\section*{Ti K pre-edge of PbTiO$_3$: does the dipole intensity vanish above the Curie point?}

\subsection*{Question}

I am modelling the Ti K pre-edge (1s $\to$ 3d) of a single-domain PbTiO$_3$ crystal, with the X-ray polarisation along the tetragonal $c$ axis. I look at the peak from the $e_g$ orbitals, $3z^2-r^2$ and $x^2-y^2$. Its dipole part should come from Ti 4p character that is mixed in when Ti leaves the centre of its oxygen cage.

Above the Curie point the mean displacement is zero. Does the dipole intensity vanish there?

My data are:
\begin{itemize}
\item $c=4.152$ \AA{} at 300 K (listed by Wikipedia).
\item Static Ti displacement along $c$ at 300 K: $u_0=fc$, with an assumed $f=0.07$.
\item Assumed Curie temperature of the model: $T_C=750$ K. Assumed static displacement just below it: $u_b=0.18$ \AA.
\item Ti vibrates against a rigid unit of three O atoms, as an isotropic harmonic oscillator with an assumed quantum $\hbar\omega=20$ meV in both phases. The masses are $m_{\rm Ti}=47.867$ amu and $m_{\rm O}=15.999$ amu.
\item Assumed p--d coupling per displacement $g=5$ eV/\AA{} and assumed separation $\Delta=E_p-E_d=12$ eV, the same in both phases.
\end{itemize}

What is the intensity, relative to the 1s $\to$ 4p line strength $I_p$, at 300 K and on either side of $T_C$? And would the rules change if Ti sat in a regular tetrahedron?

\subsection*{Answer}

No, it does not vanish. The intensity follows the mean \emph{square} displacement, $\langle u_z^2\rangle$, and thermal motion keeps that above zero.

By ``intensity'' I mean the squared dipole matrix element, summed over the vibrational states of the peak. The quadrupole part is left out, the 1s orbital is taken as unmixed, and $I_p$ is taken as independent of direction and displacement.

\textbf{1. Which displacement matters?}

To first order the displacement adds $V=u_xW_x+u_yW_y+u_zW_z$ to the electronic Hamiltonian, where $W_i$ transforms like the coordinate $i$. Polarisation along $z$ reaches the p$_z$ orbital, so we need the elements of $V$ between p$_z$ and the $e_g$ orbitals.

\begin{itemize}
\item $W_x$ is odd under $x\to-x$, while p$_z$ and both $e_g$ orbitals are even. Its elements vanish, and so do those of $W_y$.
\item $W_z$ and p$_z$ are unchanged by a fourfold rotation about $z$, while $x^2-y^2$ changes sign. That element vanishes too.
\end{itemize}

What remains is $g=\langle p_z|W_z|d_{3z^2-r^2}\rangle$. Write $u$ for $u_z$ from here on.

\textbf{2. Mixing.}

In the basis $(d,p)$ the Hamiltonian is
\begin{equation}
H=\begin{pmatrix}E_d & gu\\ gu & E_p\end{pmatrix}.
\end{equation}
First-order perturbation theory gives the lower state
\begin{equation}
|d'\rangle=|d\rangle-\frac{gu}{\Delta}\,|p\rangle .
\end{equation}
The dipole operator does not connect 1s to 3d, so
\begin{equation}
\langle d'|z|1s\rangle=-\frac{gu}{\Delta}\,\langle p|z|1s\rangle .
\end{equation}

\textbf{3. Vibrational average.}

Here $u$ is still an operator on the vibrations. Start in vibrational state $n$ and sum over a complete set of final vibrational states $m$, with $\Delta$ taken as the same for all of them:
\begin{equation}
\sum_m|\langle m|u|n\rangle|^2=\langle n|u^2|n\rangle .
\end{equation}
A thermal average over $n$ then gives
\begin{equation}
\boxed{\,I=I_p\,\frac{g^2\langle u^2\rangle}{\Delta^2}\,}
\end{equation}

Now put $u=u_0+q$, where $q$ is a harmonic coordinate with $\langle q\rangle=0$. The cross term drops out. With $\langle n|q^2|n\rangle=(2n+1)\hbar/(2M\omega)$ and Boltzmann weights,
\begin{equation}
\langle u^2\rangle=u_0^2+\sigma^2,\qquad
\sigma^2=\frac{\hbar}{2M\omega}\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}

\textbf{4. Numbers at 300 K.}

The coordinate is the separation of two bodies, Ti and O$_3$, so $M$ is their reduced mass:
\begin{equation}
M=\frac{m_{\rm Ti}\,(3m_{\rm O})}{m_{\rm Ti}+3m_{\rm O}}=24.0\ \text{amu},
\qquad
\frac{\hbar}{2M\omega}=\frac{\hbar^2}{2M(\hbar\omega)}=0.00436\ \text{\AA}^2 .
\end{equation}
With $k_BT=25.9$ meV, the hyperbolic cotangent is 2.71. Hence
\begin{align}
\sigma^2&=0.0118\ \text{\AA}^2,\\
u_0&=0.07\times 4.152\ \text{\AA}=0.291\ \text{\AA},\qquad u_0^2=0.0845\ \text{\AA}^2,\\
\frac{I}{I_p}&=\frac{(5\ \text{eV/\AA})^2\,(0.0963\ \text{\AA}^2)}{(12\ \text{eV})^2}=1.67\,\% .
\end{align}

As a check on the first-order step, diagonalise $H$ at $u=u_0$. The p weight of the lower state is
\begin{equation}
\frac12\left[1-\frac{1}{\sqrt{1+4(gu_0/\Delta)^2}}\right]=1.41\,\%,
\end{equation}
against $(gu_0/\Delta)^2=1.47\,\%$ from perturbation theory.

\textbf{5. Across the Curie point.}

At $T_C$ the thermal part is $\sigma^2=0.0284$ \AA$^2$ on both sides, because $\omega$ and $T$ are the same. Just below $T_C$, the static part adds $u_b^2=0.0324$ \AA$^2$. Just above, the answer depends on what the Ti atoms do locally:

\begin{itemize}
\item \emph{Displacive model.} Each Ti vibrates about the cage centre, so $\langle u_z^2\rangle=\sigma^2$.
\item \emph{Six-well model.} Each Ti stays off-centre by $u_b$, with equal probability along $\pm x$, $\pm y$ and $\pm z$. The mean displacement is zero, but two wells in six have $u_z=\pm u_b$ at their centres, so $\langle u_z^2\rangle=u_b^2/3+\sigma^2$.
\end{itemize}

\begin{center}
\begin{tabular}{lcc}
Case & $\langle u_z^2\rangle$ (\AA$^2$) & $I/I_p$ (\%)\\ \hline
300 K & 0.0963 & 1.67\\
just below $T_C$ & 0.0608 & 1.06\\
just above, displacive & 0.0284 & 0.493\\
just above, six wells & 0.0392 & 0.681
\end{tabular}
\end{center}

So the dipole intensity drops by 53.3\,\% at $T_C$ in the displacive model and by 35.5\,\% in the six-well model. These are results of the model with your assumed parameters.

The intensity just above $T_C$ stays above zero in both models, whatever the value of $u_b$, while the drop at $T_C$ grows with $u_b$. The plot shows $I/I_p$ on either side of $T_C$ against $u_b$, with $T_C=750$ K, $\hbar\omega=20$ meV, $g=5$ eV/\AA{} and $\Delta=12$ eV held fixed. The vertical line marks the assumed $u_b=0.18$ \AA.

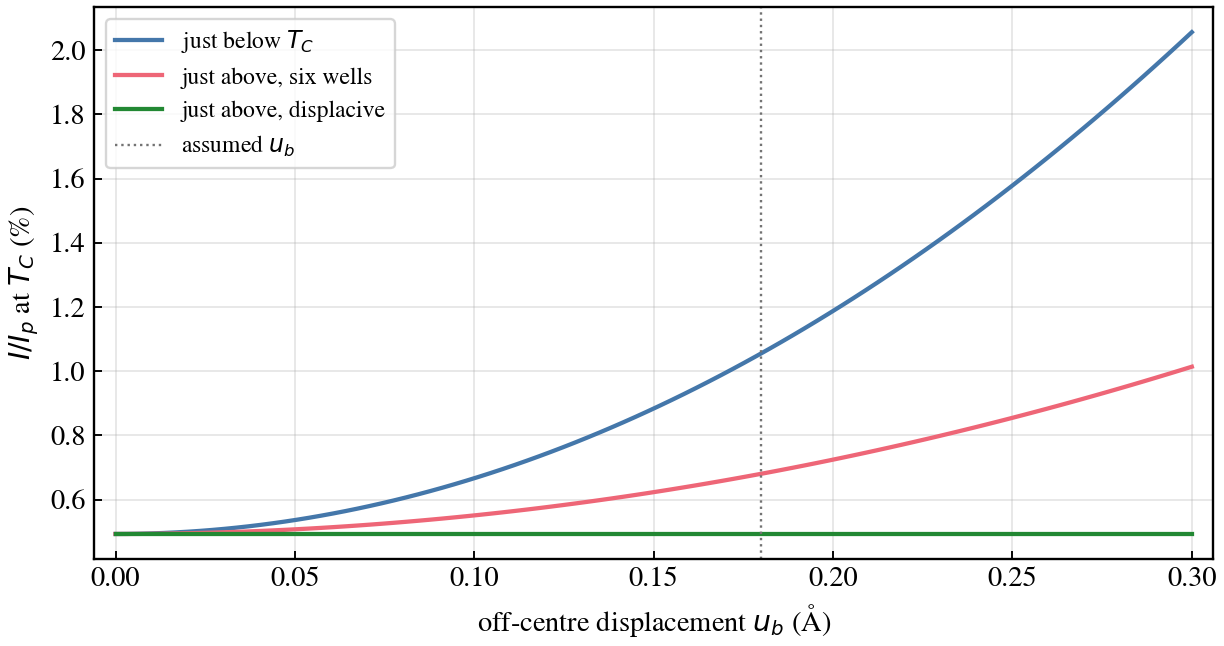

A powder behaves differently. Averaging over polarisation replaces $\langle u_z^2\rangle$ by $\langle u_x^2+u_y^2+u_z^2\rangle/3$, if $g$ is the same along all three axes. Just below $T_C$ this is $u_b^2/3+\sigma^2$, which equals the six-well value above $T_C$. In that model the crystal shows a step and the powder shows none.

\textbf{6. Ti in a regular tetrahedron.}

Here the undisplaced site already lacks inversion symmetry, so p and d can mix without any displacement. The d orbitals split into $e$ ($3z^2-r^2$, $x^2-y^2$) and $t_2$ ($xy$, $yz$, $zx$). Use the three twofold rotations about $x$, $y$ and $z$, which leave the site potential unchanged:

\begin{itemize}
\item The $e$ orbitals are unchanged by all three rotations, while each p orbital changes sign under two of them. Static mixing is \emph{forbidden for $e$}.
\item The orbital $xy$ has the same signs as p$_z$, and likewise $yz$ as p$_x$ and $zx$ as p$_y$. Static mixing is \emph{allowed for $t_2$}. For example, an odd potential term $xyz$ gives the angular integral $\int z\,(xyz)\,xy\,d\Omega=4\pi/105$ on the unit sphere.
\end{itemize}

A displacement along $z$ removes the twofold rotations about $x$ and $y$. Then p$_z$ and $3z^2-r^2$ share the same symmetry and may mix, so static or thermal displacement can give the $e$ peak dipole intensity as well.